# Phosphine step in a hot-wall batch tube: dispersion by stagnant wafer gaps

Gas flows along the annulus between the wafer stack and the tube wall, while the gas between the wafers stands still. A phosphine molecule that enters a gap falls behind the stream, and random entries and exits spread a concentration front. Two compartments, one moving and one stagnant, give the long-time speed and dispersion of this process in closed form.

## Premises and conventions

The tube carries the gas of a doped polysilicon recipe, but it is held below the reaction temperature. Phosphine neither reacts nor adsorbs. It is dilute, and temperature, pressure and the diffusion coefficient $D$ are uniform.

- $z$ is the distance along the tube, and $u$ is the gas velocity in the annulus. Velocity shear and radial concentration differences within the annulus are neglected.
- $R$ is the wafer radius. Each gap is open at its edge, $r=R$, and has no flow.
- $b$ is the gap volume divided by the annulus volume. The stack is treated as continuous along $z$.
- $a(z,t)$ is the concentration in the annulus, and $g(z,t)$ is the mean concentration in the gap at $z$.
- $V$ is the long-time speed of the mean position of a pulse. $D_\text{eff}$ is half the long-time growth rate of its position variance.

## The two-compartment model

Let each gap be well mixed and exchange gas with the annulus at the rate $\kappa$:

$$\partial_t a = D\,\partial_z^2 a-u\,\partial_z a-b\kappa(a-g),\qquad \partial_t g=\kappa(a-g),\qquad \kappa=\frac{8D}{R^2}.$$

The factor $b$ in the first equation conserves the total amount, which is $a+bg$ per annulus volume. The value of $\kappa$ is derived below from diffusion in the gap.

For a profile proportional to $e^{ikz}$, set $q=Dk^2+iuk$. The amounts $a$ and $bg$ then obey

$$\frac{d}{dt}\begin{pmatrix}a\\ bg\end{pmatrix}=\begin{pmatrix}-q-b\kappa&\kappa\\ b\kappa&-\kappa\end{pmatrix}\begin{pmatrix}a\\ bg\end{pmatrix}.$$

The matrix has trace $-q-(1+b)\kappa$ and determinant $\kappa q$, so its eigenvalues are

$$\lambda_\pm=\tfrac12\left[-q-(1+b)\kappa\pm\sqrt{\big(q+(1+b)\kappa\big)^2-4\kappa q}\,\right].$$

At $k=0$ they are $\lambda_+=0$, which expresses conservation, and $\lambda_-=-(1+b)\kappa$, the relaxation between the compartments. At long times the slow mode $\lambda_+$ remains. For small $q$,

$$\lambda_+=-\frac{q}{1+b}+\frac{b\,q^2}{\kappa(1+b)^3}+O(q^3).$$

Inserting $q$ and keeping terms through $k^2$ gives $\lambda_+=-iVk-D_\text{eff}k^2$, with

$$\boxed{V=\frac{u}{1+b},\qquad D_\text{eff}=\frac{D}{1+b}+\frac{b\,u^2R^2}{8D(1+b)^3}}$$

These coefficients are the required growth rates. The logarithm of the normalized Fourier transform of a pulse, taken with $e^{-ikz}$, starts as $-ik\langle z\rangle-k^2\sigma_z^2/2$. The time-independent amplitude of the slow mode adds constants to $\langle z\rangle$ and $\sigma_z^2$, but no growth.

**Meaning of the second term.** At equilibrium between the compartments, a molecule is in the annulus with probability $1/(1+b)$. Its flow velocity is $u$ there and zero in a gap. The autocovariance of this velocity is $u^2b\,e^{-(1+b)\kappa t}/(1+b)^2$. Its integral over $t$ from zero to infinity is $bu^2/[\kappa(1+b)^3]$, the second term of $D_\text{eff}$.

## Comparison with radial diffusion in the gap

Now replace the well-mixed gap by a disc in which phosphine diffuses radially, with concentration $a$ at its edge. For a time dependence $e^{st}$, the solution that is finite at the centre has the mean concentration $g=H(s)\,a$, where

$$H(s)=\frac{2I_1(x)}{x\,I_0(x)}=1-\frac{x^2}{8}+\frac{x^4}{48}-\dots,\qquad x=R\sqrt{s/D},$$

and $I_0$, $I_1$ are modified Bessel functions. The two-compartment gap has

$$H(s)=\frac{1}{1+s/\kappa}=1-\frac{x^2}{8}+\frac{x^4}{64}-\dots$$

The choice $\kappa=8D/R^2$ makes the first-order terms equal. In both models the annulus balance reads

$$s\,[1+bH(s)]=-q.$$

Through order $k^2$, its root near zero depends on $H$ through the terms up to first order in $s$. Both models therefore have the same $V$ and the same $D_\text{eff}$. 

## The phosphine step

At $t=0$ the concentration at $z=0$ is switched from zero to $c_0$ and held there. Annulus and gaps are initially free of phosphine, and the loaded tube continues far beyond the observation plane $z=L$. The bounded solution has the Laplace transform

$$\hat a(L,s)=\frac{c_0}{s}e^{-m(s)L},\qquad m(s)=\frac{\sqrt{u^2+4Ds\,[1+bH(s)]}-u}{2D}.$$

The time derivative of $a(L,t)/c_0$ is the response to a pulse in the inlet concentration, and its transform is $e^{-mL}$. Its mean time $\bar t$ and variance $\sigma_t^2$ follow from the derivatives of $m$ at $s=0$:

$$\bar t=L\,m'(0)=\frac{L}{V},\qquad \sigma_t^2=-L\,m''(0)=\frac{2D_\text{eff}L}{V^3}.$$

Under these inlet conditions both relations hold at every $L$, for either gap model. The third central moment separates the models:

$$\mu_3=L\,m'''(0)=6L\left[\frac{\eta\,b}{\kappa^2u}+\frac{2Db(1+b)}{\kappa u^3}+\frac{2D^2(1+b)^3}{u^5}\right],$$

with $\eta=1$ for two compartments and $\eta=4/3$ for radial diffusion. The diffusing gap thus gives the larger third moment.

## Numbers for a model tube

The wafer radius is 100 mm, the inner tube radius $R_t$ is 125 mm, the wafer pitch $p$ is 6 mm and the wafer thickness $w$ is 0.7 mm. With the boat volume neglected,

$$b=\frac{R^2(p-w)}{(R_t^2-R^2)\,p},$$

which gives $b=$ 1.57. The assumed transport parameters are $D=$ 800 cm²/s and $u=$ 4 m/s. The exchange rate is then $\kappa=$ 64 s⁻¹.

The plot below shows $D_\text{eff}$ and its two terms against the gas velocity $u$, with $D=$ 800 cm²/s and the tube and wafer dimensions held fixed. The axial diffusion term does not depend on $u$, while the gap term grows as $u^2$ and becomes the larger one above $u=$ 4.64 m/s.

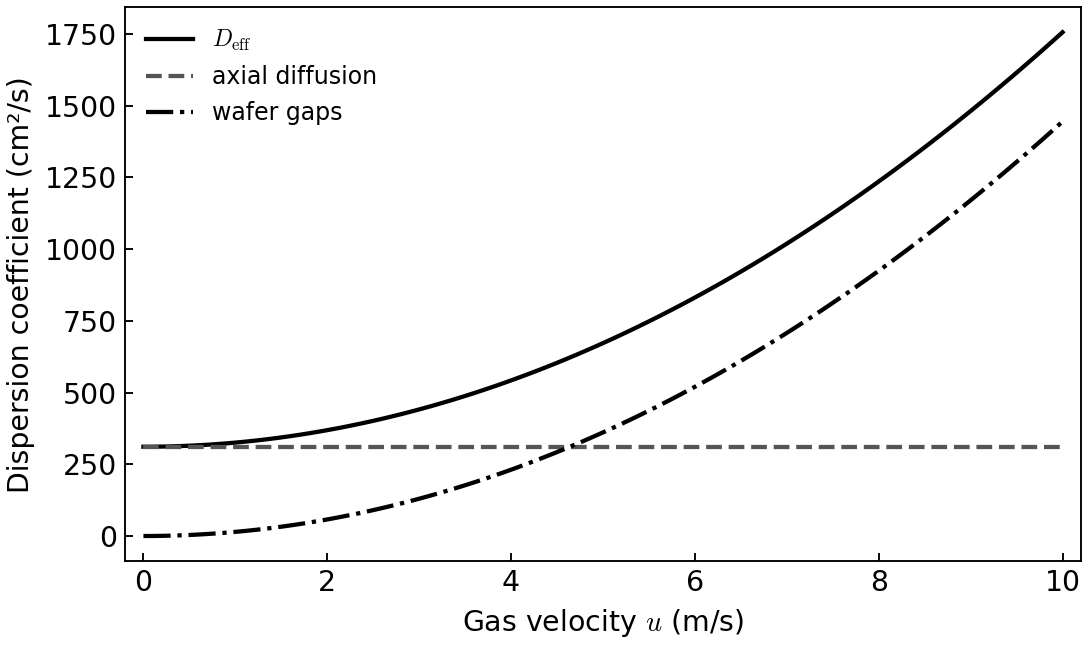

The two terms of $D_\text{eff}$ are 311 cm²/s from axial diffusion and 231 cm²/s from the gaps. At $L=$ 0.8 m the step response has these values:

| Quantity | Two compartments | Radial diffusion |
|---|---:|---:|
| $V$ (m/s) | 1.56 | 1.56 |
| $D_\text{eff}$ (cm²/s) | 542 | 542 |
| $\bar t$ (s) | 0.514 | 0.514 |
| $\sigma_t$ (s) | 0.152 | 0.152 |
| $\mu_3$ (s³) | 0.00224 | 0.00239 |

## Changing the pressure

Dividing the variance by the squared mean time gives

$$\frac{\sigma_t^2}{\bar t^{\,2}}=\frac{2}{L}\left[\frac{D}{u}+\frac{b\,uR^2}{8D(1+b)^2}\right].$$

For an ideal gas at fixed temperature, composition and molar flow, $u$ is inversely proportional to pressure. If $D$ follows the same law, as in the kinetic theory of dilute gases, $D/u$ is constant. Lowering the pressure then shortens $\bar t$ and $\sigma_t$ by the same factor and leaves the relative width of the phosphine step unchanged.